# Power counting of partial-wave rates and the unnatural-parity singlet

## Channels and increments

Two electrons move in a central potential $v$ and repel each other through $V=1/r_{12}$. In hartree atomic units, with a fixed centre and no spin-dependent forces, the unperturbed Hamiltonian is

$$H_0=T+v(r_1)+v(r_2),\qquad T=-\tfrac12(\nabla_1^2+\nabla_2^2).$$

The reference function $\Phi$ is a single configuration with $H_0\Phi=E_0\Phi$, orbital angular momentum $L$, projection $M=L$ and definite parity. It is taken to be nondegenerate within its symmetry. It is symmetric under exchange of the positions for a singlet and antisymmetric for a triplet. Its parity is called *natural* if it equals $(-1)^L$ and *unnatural* if it equals $(-1)^{L+1}$.

A partial wave with one-electron angular momenta $l_1,l_2$ is labelled by

$$\lambda=\tfrac12(l_1+l_2+1).$$

The parity $(-1)^{l_1+l_2}$ is fixed, so $\lambda$ advances in unit steps. The partial waves with a common $\lambda$ form a *channel*, whose projector $\Pi_\lambda$ commutes with $H_0$. In each channel above that of $\Phi$, the first-order function $\chi$ and the increment $\varepsilon_\lambda$ of the second-order energy therefore obey

$$(H_0-E_0)\chi_\lambda=-\Pi_\lambda V\Phi,\qquad \varepsilon_\lambda=\langle\chi_\lambda|V|\Phi\rangle. \tag{1}$$

If $H_0-E_0$ is positive in the channel, the Hylleraas principle gives, for any trial function $f$ in that channel,

$$\varepsilon_\lambda\le\langle f|H_0-E_0|f\rangle+2\,\mathrm{Re}\,\langle f|V|\Phi\rangle. \tag{2}$$

## The order of the zero and the cusp

Put $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=r_{12}$ and $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, so that $T=-\nabla_r^2-\tfrac14\nabla_R^2$. Let $\Phi$ be smooth in $\mathbf r$ near $\mathbf r=0$ for $R\neq0$, and write its lowest Taylor term as $Q(\mathbf r;\mathbf R)/4\pi$, with $Q$ homogeneous of degree $m$ in $\mathbf r$. In $H_0\Phi=E_0\Phi$ no other term has the degree $m-2$ of $\nabla_r^2Q$, so $\nabla_r^2Q=0$. Thus $Q$ is a solid harmonic, a combination of the functions $r^mY_{m\mu}(\hat{\mathbf r})$, and

$$\nabla_r^2(rQ)=\frac{2(m+1)}{r}\,Q .$$

The source $V\Phi$ begins with $Q/4\pi r$. The kinetic energy of a term $c\,rQ/4\pi$ in $\chi$ cancels it when

$$c=\frac1{2(m+1)}. \tag{3}$$

The leading term of the pair function is therefore multiplied by the cusp factor $1+r_{12}/[2(m+1)]$.

Symmetry sets the lowest possible $m$. Expand $\Phi$ in harmonics of degree $m$ in $\hat{\mathbf r}$ and $m'$ in $\hat{\mathbf R}$, coupled to $L$. Exchange reverses $\mathbf r$ and leaves $\mathbf R$ unchanged, so $m$ is even for singlets and odd for triplets. The parity is $(-1)^{m+m'}$. Since $L=0$ forces $m'=m$, unnatural parity requires $L\ge1$.

- For $m=0$ the triangle rule forces $m'=L$, which is a natural singlet.
- For $m=1$ the choice $m'=L+1$ gives a natural triplet and $m'=L$ an unnatural one.
- An unnatural singlet can have neither $m=0$ nor $m=1$. It can have $m=2$, with $m'=L+1$.

We assume throughout that the lowest allowed term is present in $\Phi$.

## Power counting

The counting rests on three premises. First, the high channels are fed by the singular term $Q/4\pi r$ of the source. Second, at large $\lambda$ this term may be treated at fixed $\mathbf R$, with the sphere of radius $R$ replaced by its tangent plane and $H_0-E_0$ replaced by $k^2$, where $\mathbf k$ is the momentum conjugate to $\mathbf r$. Third, the resulting integral over $\mathbf R$ converges.

For a solid harmonic, Hobson's theorem gives $Q(\nabla_k)F(k^2)=2^mF^{(m)}(k^2)\,Q(\mathbf k)$. The Fourier transform of the source is then

$$\int e^{-i\mathbf k\cdot\mathbf r}\,\frac{Q(\mathbf r)}{4\pi r}\,d^3r=Q(i\nabla_k)\frac1{k^2}=(-2i)^m\,m!\,\frac{Q(\mathbf k)}{k^{2m+2}},$$

and the large momenta contribute to the second-order energy the amount

$$-(2^mm!)^2\int d^3R\int\frac{d^3k}{(2\pi)^3}\,\frac{|Q(\mathbf k;\mathbf R)|^2}{k^{4m+6}}.$$

The electrons carry momenta $\pm\mathbf k$, so each has angular momentum $Rk_\perp$, where $k_\perp$ is the component perpendicular to $\mathbf R$. One channel is a cylindrical shell of radius $k_\perp=\lambda/R$ and thickness $1/R$. Write $\mathbf k=(\lambda/R)\,\mathbf q$ with $\mathbf q=(\cos\varphi,\sin\varphi,s)$ and the third axis along $\mathbf R$. The volume element of the shell is $\lambda^2R^{-3}\,d\varphi\,ds$, and

$$\varepsilon_\lambda\simeq-\frac{A}{\lambda^{2m+4}},\qquad 
A=\frac{(2^mm!)^2}{\pi}\int_0^\infty dR\,R^{2m+5}\int_{-\infty}^{\infty}ds\,\frac{\overline{|Q(\mathbf q;\mathbf R)|^2}}{(1+s^2)^{2m+3}}. \tag{4}$$

The bar is the average over $\varphi$ and the direction of $\mathbf R$, that is, over rigid rotations of the pair of vectors $\mathbf q,\mathbf R$. The squared source supplies $\lambda^{-2m-4}$, the energy denominator $\lambda^{-2}$ and the shell volume $\lambda^2$.

| Class | $m$ | Cusp coefficient $c$ | Increments |
|---|---|---|---|
| natural singlet | 0 | $1/2$ | $\lambda^{-4}$ |
| triplet of either parity | 1 | $1/4$ | $\lambda^{-6}$ |
| unnatural singlet | 2 | $1/6$ | $\lambda^{-8}$ |

## A model with one polynomial per class

The rates can be obtained without the tangent plane in a model that keeps the polynomial $Q$ and nothing else. Set $v=0$, $E_0=0$ and $\Phi=Q/4\pi$. With the notation $a_+=a_x+ia_y$ and the identity $\mathbf r_1\times\mathbf r_2=\mathbf r\times\mathbf R$, choose

| State | Configuration | $Q$ | $m$ |
|---|---|---|---|
| $^1S$ | $ss$ | $1$ | 0 |
| $^3P^o$ | $sp$ | $r_+$ | 1 |
| $^3P^e$ | $pp$ | $(\mathbf r_1\times\mathbf r_2)_+$ | 1 |
| $^1D^o$ | $pd$ | $(\mathbf r_1\times\mathbf r_2)_+\,r_+$ | 2 |

Each $Q$ is harmonic in $\mathbf r$ and at most linear in $\mathbf R$. Hence $T\Phi=0$, and

$$T\,(c\,r\Phi)=-\Phi/r$$

holds at every separation $r>0$ with the coefficient (3). Since $T$ commutes with $\Pi_\lambda$, the function $\Pi_\lambda(c\,r\Phi)$ solves the first of Eqs. (1) in every channel, with the same $c$.

The model is defined by taking this solution as $\chi_\lambda$, with no homogeneous solution added, and by restricting the energy integral to a ball of assumed radius 1 bohr. The function $\Phi$ is left unnormalized, which affects all increments of a state by a common factor. The model increments are

$$e_\lambda=c\int_{r_1,r_2\le1}(\Pi_\lambda\,r\Phi)^*\,(\Pi_\lambda\,\Phi/r)\;d^3r_1\,d^3r_2 . \tag{5}$$

The factors $1/4\pi$ turn the angular integrals into averages. For perpendicular real vectors $\mathbf a,\mathbf b$ rotated together, $\overline{a_z^2}=a^2/3$ and $\overline{a_z^2b_z^2}=a^2b^2/15$. With $|a_+|^2=a^2-a_z^2$ this gives

$$\overline{|a_+|^2}=\tfrac23a^2,\qquad \overline{|a_+|^2|b_+|^2}=\tfrac25a^2b^2. \tag{6}$$

### Radial coefficients

Let $\mathbf n_1,\mathbf n_2$ be the directions of the electrons, $u=\mathbf n_1\cdot\mathbf n_2$, and $r_<,r_>$ the smaller and larger of $r_1,r_2$. For any integer $l$ define

$$g_l=\frac{r_<^{\,l}}{r_>^{\,l+1}},\qquad(\Delta g)_l=\frac{g_{l-1}}{2l-1}-\frac{g_{l+1}}{2l+3}.$$

Multiply the Laplace expansion of $1/r$ by $r^2=r_1^2+r_2^2-2r_1r_2u$ and use the recurrence for $uP_l(u)$ to obtain the expansion of $r$. The identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$ then converts each series into one in $P_l'$, at the cost of one more $\Delta$:

$$\begin{aligned}\frac1r&=\sum_{l\ge0}g_lP_l=\sum_{l\ge1}(\Delta g)_lP_l',\\ r&=-r_1r_2\sum_{l\ge0}(\Delta g)_lP_l=-r_1r_2\sum_{l\ge1}(\Delta^2g)_lP_l'.\end{aligned} \tag{7}$$

### Angular functions

The function $P_l(u)$ has $l_1=l_2=l$ and mean square $1/(2l+1)$. The operator $(\mathbf r_1\times\nabla_1)_+$ preserves $l_1$ and $l_2$ and turns $P_l$ into $(\mathbf n_1\times\mathbf n_2)_+P_l'$, whose mean square is $\tfrac23\,l(l+1)/(2l+1)$. These are the channel functions of $^1S$ and $^3P^e$, with $\lambda=l+\tfrac12$.

For $P^o$ and $D^o$ states, odd parity and the triangle rule require $|l_1-l_2|=1$. A channel then consists of $(l_1,l_2)=(\lambda-1,\lambda)$ and its exchange partner. Applying $(\nabla_1)_+$ to $r_1^\lambda P_\lambda(u)$, which is a solid harmonic in $\mathbf r_1$, lowers $l_1$ by one and gives $r_1^{\lambda-1}C_\lambda$. Applying $(\mathbf r_1\times\nabla_1)_+$ to $C_\lambda$ gives $B_\lambda$:

$$C_\lambda=P_\lambda'\,n_{2+}-P_{\lambda-1}'\,n_{1+},\qquad B_\lambda=(\mathbf n_1\times\mathbf n_2)_+\left(P_\lambda''\,n_{2+}-P_{\lambda-1}''\,n_{1+}\right).$$

The partners $\tilde C_\lambda,\tilde B_\lambda$, with $(l_1,l_2)=(\lambda,\lambda-1)$, follow by interchanging $n_{1+}$ and $n_{2+}$.

The relation $P_\lambda''=uP_{\lambda-1}''+(\lambda+1)P_{\lambda-1}'$ shows that the vector $P_\lambda''\mathbf n_2-P_{\lambda-1}''\mathbf n_1$ has squared length $(\lambda+1)^2(P_{\lambda-1}')^2+(1-u^2)(P_{\lambda-1}'')^2$. This vector is perpendicular to $\mathbf n_1\times\mathbf n_2$, so Eq. (6) applies. The norms of the associated Legendre functions then give the mean square $\tfrac25\lambda(\lambda^2-1)$ for $B_\lambda$. The same steps with $P_\lambda'=uP_{\lambda-1}'+\lambda P_{\lambda-1}$ give $\tfrac23\lambda$ for $C_\lambda$.

From the definitions,

$$(2l+1)(\mathbf n_1\times\mathbf n_2)_+\,n_{2+}P_l'=B_{l+1}+\tilde B_l,$$

and the same holds with $n_{1+}$ on the left and $B,\tilde B$ interchanged. Write $N=2\lambda$. For $F=\sum_lh_lP_l'$ and radial functions $a,b$ it follows that

$$\begin{aligned}\Pi_\lambda\,F\,(\mathbf n_1\times\mathbf n_2)_+(b\,n_{1+}-a\,n_{2+})={}&\left[\frac{b\,h_\lambda}{N+1}-\frac{a\,h_{\lambda-1}}{N-1}\right]B_\lambda\\&+\left[\frac{b\,h_{\lambda-1}}{N-1}-\frac{a\,h_\lambda}{N+1}\right]\tilde B_\lambda .\end{aligned} \tag{8}$$

For $P^o$ states the same rule holds with $F=\sum_lh_lP_l$, without the cross product, and with $C$ in place of $B$. By exchange symmetry the two terms contribute equally to any energy integral.

### The unnatural singlet in closed form

For the $^1D^o$ polynomial, $b=r_1^2r_2$ and $a=r_1r_2^2$. Define

$$U_j=\frac{r_1(\Delta^jg)_\lambda}{N+1}-\frac{r_2(\Delta^jg)_{\lambda-1}}{N-1}.$$

By Eqs. (7) and (8), the coefficient of $B_\lambda$ is $r_1r_2U_1$ in $Q/r$ and $-(r_1r_2)^2U_2$ in $rQ$. Equation (5) becomes

$$e_\lambda=-\frac16\cdot2\cdot\frac25\,\lambda(\lambda^2-1)\int_0^1\!\!\int_0^1(r_1r_2)^5\,U_1U_2\,dr_1\,dr_2 .$$

Each $U_j$ is a function of the ratio $t=r_</r_>$. With $[x]_p=x(x+2)\cdots(x+2p-2)$, a product of $p$ factors, collecting powers of $t$ gives for $j=0,1,2$

$$U_j=\begin{cases}-t^{\lambda-j-1}\displaystyle\sum_{i=0}^{j+1}\binom{j+1}{i}\frac{(-t^2)^i}{[N-2j-1+2i]_{j+1}},&r_1<r_2,\\[3ex]-2(j+1)\,t^{\lambda-j}\displaystyle\sum_{i=0}^{j}\binom{j}{i}\frac{(-t^2)^i}{[N-2j-1+2i]_{j+2}},&r_1>r_2.\end{cases}$$

The integral over $r_>$ is $\int_0^1r_>^{11}dr_>=1/12$. The remaining integrand is a sum of powers of $t$. Integrating term by term and adding the two regions gives

$$\sum_{\text{regions}}\int_0^1t^5U_1U_2\,dt=\frac{2^9\cdot63\,(3N^2+31N+90)}{D(N)},$$

$$D(N)=(N^2-1)^2(N^2-9)^2(N^2-25)(N+7)(N+9)(N+11).$$

The increments for $\lambda\ge3$ are therefore

$$e_\lambda({}^1D^o)=-\frac{224}{5}\,\frac{N(N^2-4)(3N^2+31N+90)}{D(N)}. \tag{9}$$

The numerator has degree 5 and the denominator degree 13, so

$$e_\lambda({}^1D^o)=-\frac{21}{40\,\lambda^8}\left[1-\frac{25}{3\lambda}+O(\lambda^{-2})\right].$$

The exponent can be traced to its sources. At $t=1$ the sums reduce to $U_1=-24/[N-3]_4$ and $U_2=-480/[N-5]_6$, of orders $\lambda^{-4}$ and $\lambda^{-6}$. The factor $t^{2\lambda}$ confines the integral to a range of $1-t$ of order $\lambda^{-1}$, and the angular norm grows as $\lambda^3$. The product of these four factors is $\lambda^{-8}$.

### The other three classes

The same expansions give the remaining increments. The double integrals run over $0\le r_1,r_2\le1$, and $l=\lambda-\tfrac12$:

$$\begin{aligned}
e_\lambda({}^1S)&=-\frac1{2N}\iint(r_1r_2)^3g_l\,(\Delta g)_l\,dr_1dr_2\\&=-\frac1{(N-2)N(N+2)(N+4)},\\[1ex]
e_\lambda({}^3P^o)&=-\frac\lambda3\iint(r_1r_2)^3U_0U_1\,dr_1dr_2\\&=-\frac{20N}{3(N^2-1)^2(N-3)(N+5)(N+7)},\\[1ex]
e_\lambda({}^3P^e)&=-\frac{l(l+1)}{6N}\iint(r_1r_2)^5(\Delta g)_l(\Delta^2g)_l\,dr_1dr_2\\&=-\frac{2(N^2-1)(7N+26)}{3N(N^2-4)^2(N^2-16)(N+6)(N+8)}.
\end{aligned} \tag{10}$$

The table lists the model values of $-e_\lambda$ against the larger orbital angular momentum $l_>$ of the channel. Here $\lambda=l_>+\tfrac12$ for the even states and $\lambda=l_>$ for the odd ones. The last row is the local exponent $\ln(e_\lambda/e_{\lambda+1})/\ln(1+1/\lambda)$ at $l_>=100$.

| $l_>$ | $^1S$ | $^3P^o$ | $^3P^e$ | $^1D^o$ |
|---|---|---|---|---|
| 3 | 2.89 × 10⁻⁴ | 7.61 × 10⁻⁵ | 2.63 × 10⁻⁵ | 1.01 × 10⁻⁴ |
| 10 | 4.36 × 10⁻⁶ | 7.30 × 10⁻⁸ | 3.80 × 10⁻⁸ | 3.06 × 10⁻⁹ |
| 30 | 6.79 × 10⁻⁸ | 1.24 × 10⁻¹⁰ | 7.78 × 10⁻¹¹ | 6.29 × 10⁻¹³ |
| 100 | 6.01 × 10⁻¹⁰ | 9.97 × 10⁻¹⁴ | 6.73 × 10⁻¹⁴ | 4.85 × 10⁻¹⁷ |
| exponent | 3.98 | 5.96 | 5.95 | 7.92 |

### Comparison with the general formula

In the model the radial integral of Eq. (4) ends at $R=1$. The vectors $\mathbf q\times\mathbf R$ and $\mathbf q$ are perpendicular and have squared lengths $R^2$ and $1+s^2$, so Eq. (6) supplies the averages. The integrals over $s$ follow from

$$\int_{-\infty}^\infty\frac{ds}{(1+s^2)^p}=\frac{\pi}{4^{p-1}}\binom{2p-2}{p-1}.$$

| State | Average of $\lvert Q\rvert^2$ | $A$ from Eq. (4) | Leading term of Eqs. (9), (10) |
|---|---|---|---|
| $^1S$ | $1$ | $1/16$ | $-1/(16\lambda^4)$ |
| $^3P^o$ | $\tfrac23(1+s^2)$ | $5/48$ | $-5/(48\lambda^6)$ |
| $^3P^e$ | $\tfrac23R^2$ | $7/96$ | $-7/(96\lambda^6)$ |
| $^1D^o$ | $\tfrac25R^2(1+s^2)$ | $21/40$ | $-21/(40\lambda^8)$ |

In all four cases the closed forms reproduce both the exponent and the coefficient of the power counting. The two triplets share an exponent although one has natural and the other unnatural parity.

Three slopes emerge at large $\lambda$ on logarithmic axes: the two triplets become parallel and fall as $\lambda^{-6}$, between the $\lambda^{-4}$ of the natural singlet and the $\lambda^{-8}$ of the unnatural one. The curves are the model values $-e_\lambda$ of Eqs. (9) and (10), for the ball of radius 1 bohr and with $\lambda$ treated as continuous. The power-counting law (4) is also drawn for $^1D^o$, and the closed form approaches it from below at large $\lambda$.

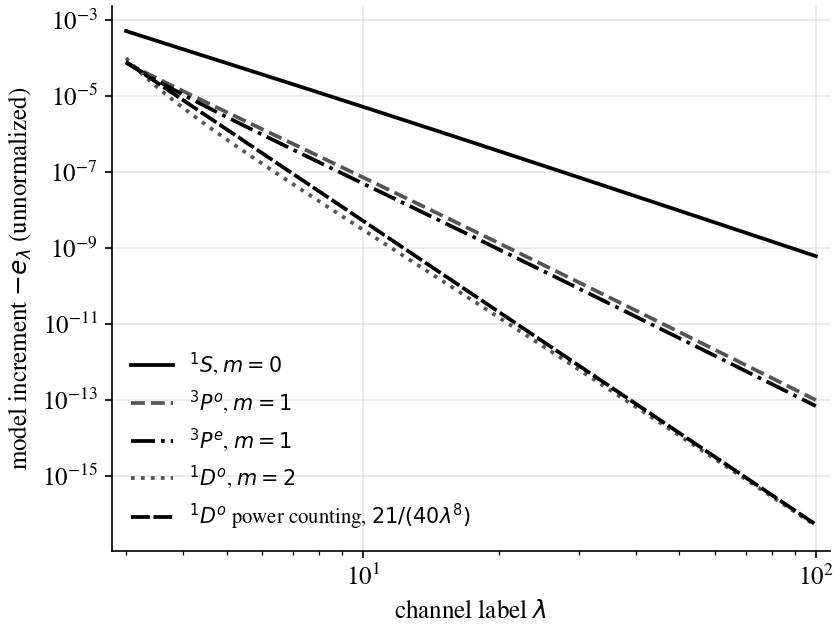

## The $2p3d\;{}^1D^o$ state of Be²⁺

For nuclear charge $Z$, measure lengths in units of $1/Z$ bohr. The Hamiltonian becomes $Z^2(H_0+V/Z)$ with $v(r_i)=-1/r_i$, so the second-order energy and its increments are independent of $Z$. A term $c\,r\Phi/Z$ in the scaled length is $c\,r_{12}\Phi$ with $r_{12}$ in bohr, so the cusp coefficient keeps its meaning.

The $^1D^o$ channels are $pd,df,fg,\dots$, with $\lambda=2,3,4,\dots$ The lowest configuration is $2p3d$, with $E_0=-\tfrac18-\tfrac1{18}=-\tfrac{13}{72}$. For Be²⁺, with $Z$ = 4, the zeroth-order energy is $Z^2E_0$ = −2.889 hartree. Every level with $\lambda\ge3$ lies at or above $3d4f$ and hence above $E_0$, so the bound (2) applies in these channels.

The normalized reference function is

$$\Phi=\frac{\mathcal N}{4\pi}(\mathbf r_1\times\mathbf r_2)_+\left(r_{1+}G_1-r_{2+}G_2\right),$$

$$G_1=e^{-r_1/3-r_2/2},\qquad G_2=e^{-r_1/2-r_2/3}.$$

Its two terms are orthogonal, and Eq. (6) gives $\mathcal N^{-2}=2\cdot\tfrac25\cdot\tfrac23\cdot4!\cdot6!\,(3/2)^7=2^3\,3^9$.

Near coalescence $r_{1,2}\simeq R\pm z/2$, with $z=\hat{\mathbf R}\cdot\mathbf r$, and $G_{1,2}\simeq e^{-5R/6}(1\pm z/12)$. The cross product and the bracket each vanish linearly in $\mathbf r$, and

$$Q=\mathcal N e^{-5R/6}\,(\mathbf r\times\mathbf R)_+\left(r_++\tfrac16zR_+\right).$$

Thus $m=2$ and the cusp factor is $1+r_{12}/6$. This $Q$ is the model polynomial with an exponential envelope and with the radial component of $\mathbf r$ stretched by $1+R/6$. The average needed in Eq. (4) is $\tfrac25\mathcal N^2R^2e^{-5R/3}[1+(1+R/6)^2s^2]$, which gives

$$A=\frac{21}{40}\,\mathcal N^2\int_0^\infty R^{11}e^{-5R/3}\left[11+\left(1+\frac R6\right)^2\right]dR=\frac{2^2\,3^9\,7^3\cdot11\cdot19}{5^{13}}. \tag{11}$$

Power counting therefore predicts $\varepsilon_\lambda\simeq-A\lambda^{-8}$ with $A$ = 4.6236 hartree.

### One trial function per channel

The prediction can be compared with a variational calculation that uses neither the tangent plane nor the value of $c$. Take $f=c_\lambda\,\Pi_\lambda r\Phi$ in Eq. (2) and define

$$X_\lambda=\langle\Pi_\lambda r\Phi|V|\Phi\rangle,\qquad Y_\lambda=\langle\Pi_\lambda r\Phi|H_0-E_0|r\Phi\rangle .$$

Minimizing over the amplitude gives

$$c_\lambda=-\frac{X_\lambda}{Y_\lambda},\qquad\varepsilon_\lambda\le J_\lambda=-\frac{X_\lambda^2}{Y_\lambda}.$$

The product rule yields $(H_0-E_0)\,r\Phi=-2\Phi/r-\hat{\mathbf r}\cdot(\nabla_1-\nabla_2)\Phi$. With $\partial_i=\partial/\partial r_i$ at fixed $u$, this is

$$\begin{aligned}(H_0-E_0)\,r\Phi=-\frac{4\Phi}r+\frac{\mathcal N}{4\pi}(\mathbf r_1\times\mathbf r_2)_+\Big[&-\frac{r_+}{r}(G_1+G_2)+r_{1+}G_1\left(\tfrac13\partial_1+\tfrac12\partial_2\right)r\\&-r_{2+}G_2\left(\tfrac12\partial_1+\tfrac13\partial_2\right)r\Big].\end{aligned}$$

Every term has the form treated in Eq. (8), with coefficients $h_l$ from Eq. (7) or their radial derivatives. At fixed $t$ the integrals over $r_>$ are of the type $\int_0^\infty x^pe^{-\kappa x}dx=p!/\kappa^{p+1}$, with $p=11$ or $12$. One numerical quadrature over $t$ remains for each of $X_\lambda$ and $Y_\lambda$.

| $\lambda$ | $c_\lambda$ | $-J_\lambda$ (hartree) | $-\lambda^8J_\lambda/A$ |
|---|---|---|---|
| 3 | 0.06338 | 0.00164 | 2.332 |
| 4 | 0.1096 | 1.08 × 10⁻⁴ | 1.524 |
| 6 | 0.1412 | 3.28 × 10⁻⁶ | 1.193 |
| 10 | 0.1575 | 4.92 × 10⁻⁸ | 1.065 |
| 20 | 0.1644 | 1.83 × 10⁻¹⁰ | 1.016 |
| 40 | 0.1661 | 7.08 × 10⁻¹³ | 1.004 |
| 80 | 0.1665 | 2.76 × 10⁻¹⁵ | 1.001 |

Linear extrapolation in $\lambda^{-2}$ from the last two rows gives the limits 0.1667 for $c_\lambda$ and 4.624 hartree for $-\lambda^8J_\lambda$. They agree with $1/6$ and with Eq. (11) to within one percent.

### Truncation error

Replacing the sum of the increments (4) beyond a last channel $\Lambda$ by an integral gives the leading term of the omitted energy:

$$\sum_{\lambda>\Lambda}\varepsilon_\lambda\simeq-\frac{A}{(2m+3)\left(\Lambda+\frac12\right)^{2m+3}}. \tag{12}$$

The truncation errors of the three classes thus fall as $\Lambda^{-3}$, $\Lambda^{-5}$ and $\Lambda^{-7}$.

For the $1s^2\;{}^1S$ ground state of the same ion, $Q=4e^{-2R}$ and Eq. (4) gives $A=45/256$. With orbitals up to $l_{\max}$ = 10, the last channel is $\Lambda=l_{\max}+\tfrac12$ for the ground state and $\Lambda=l_{\max}$ for $2p3d\;{}^1D^o$. The magnitude of the leading term (12) is then 4.40 × 10⁻⁵ hartree for the ground state and 4.69 × 10⁻⁸ hartree for the unnatural singlet.

At large $\Lambda$, Eq. (12) equals $\Lambda/(2m+3)$ times the last increment retained. An extrapolation that applies the natural-singlet law $\Lambda^{-3}$ to the last increment of an unnatural singlet therefore overestimates the omitted energy by a factor that tends to $7/3$.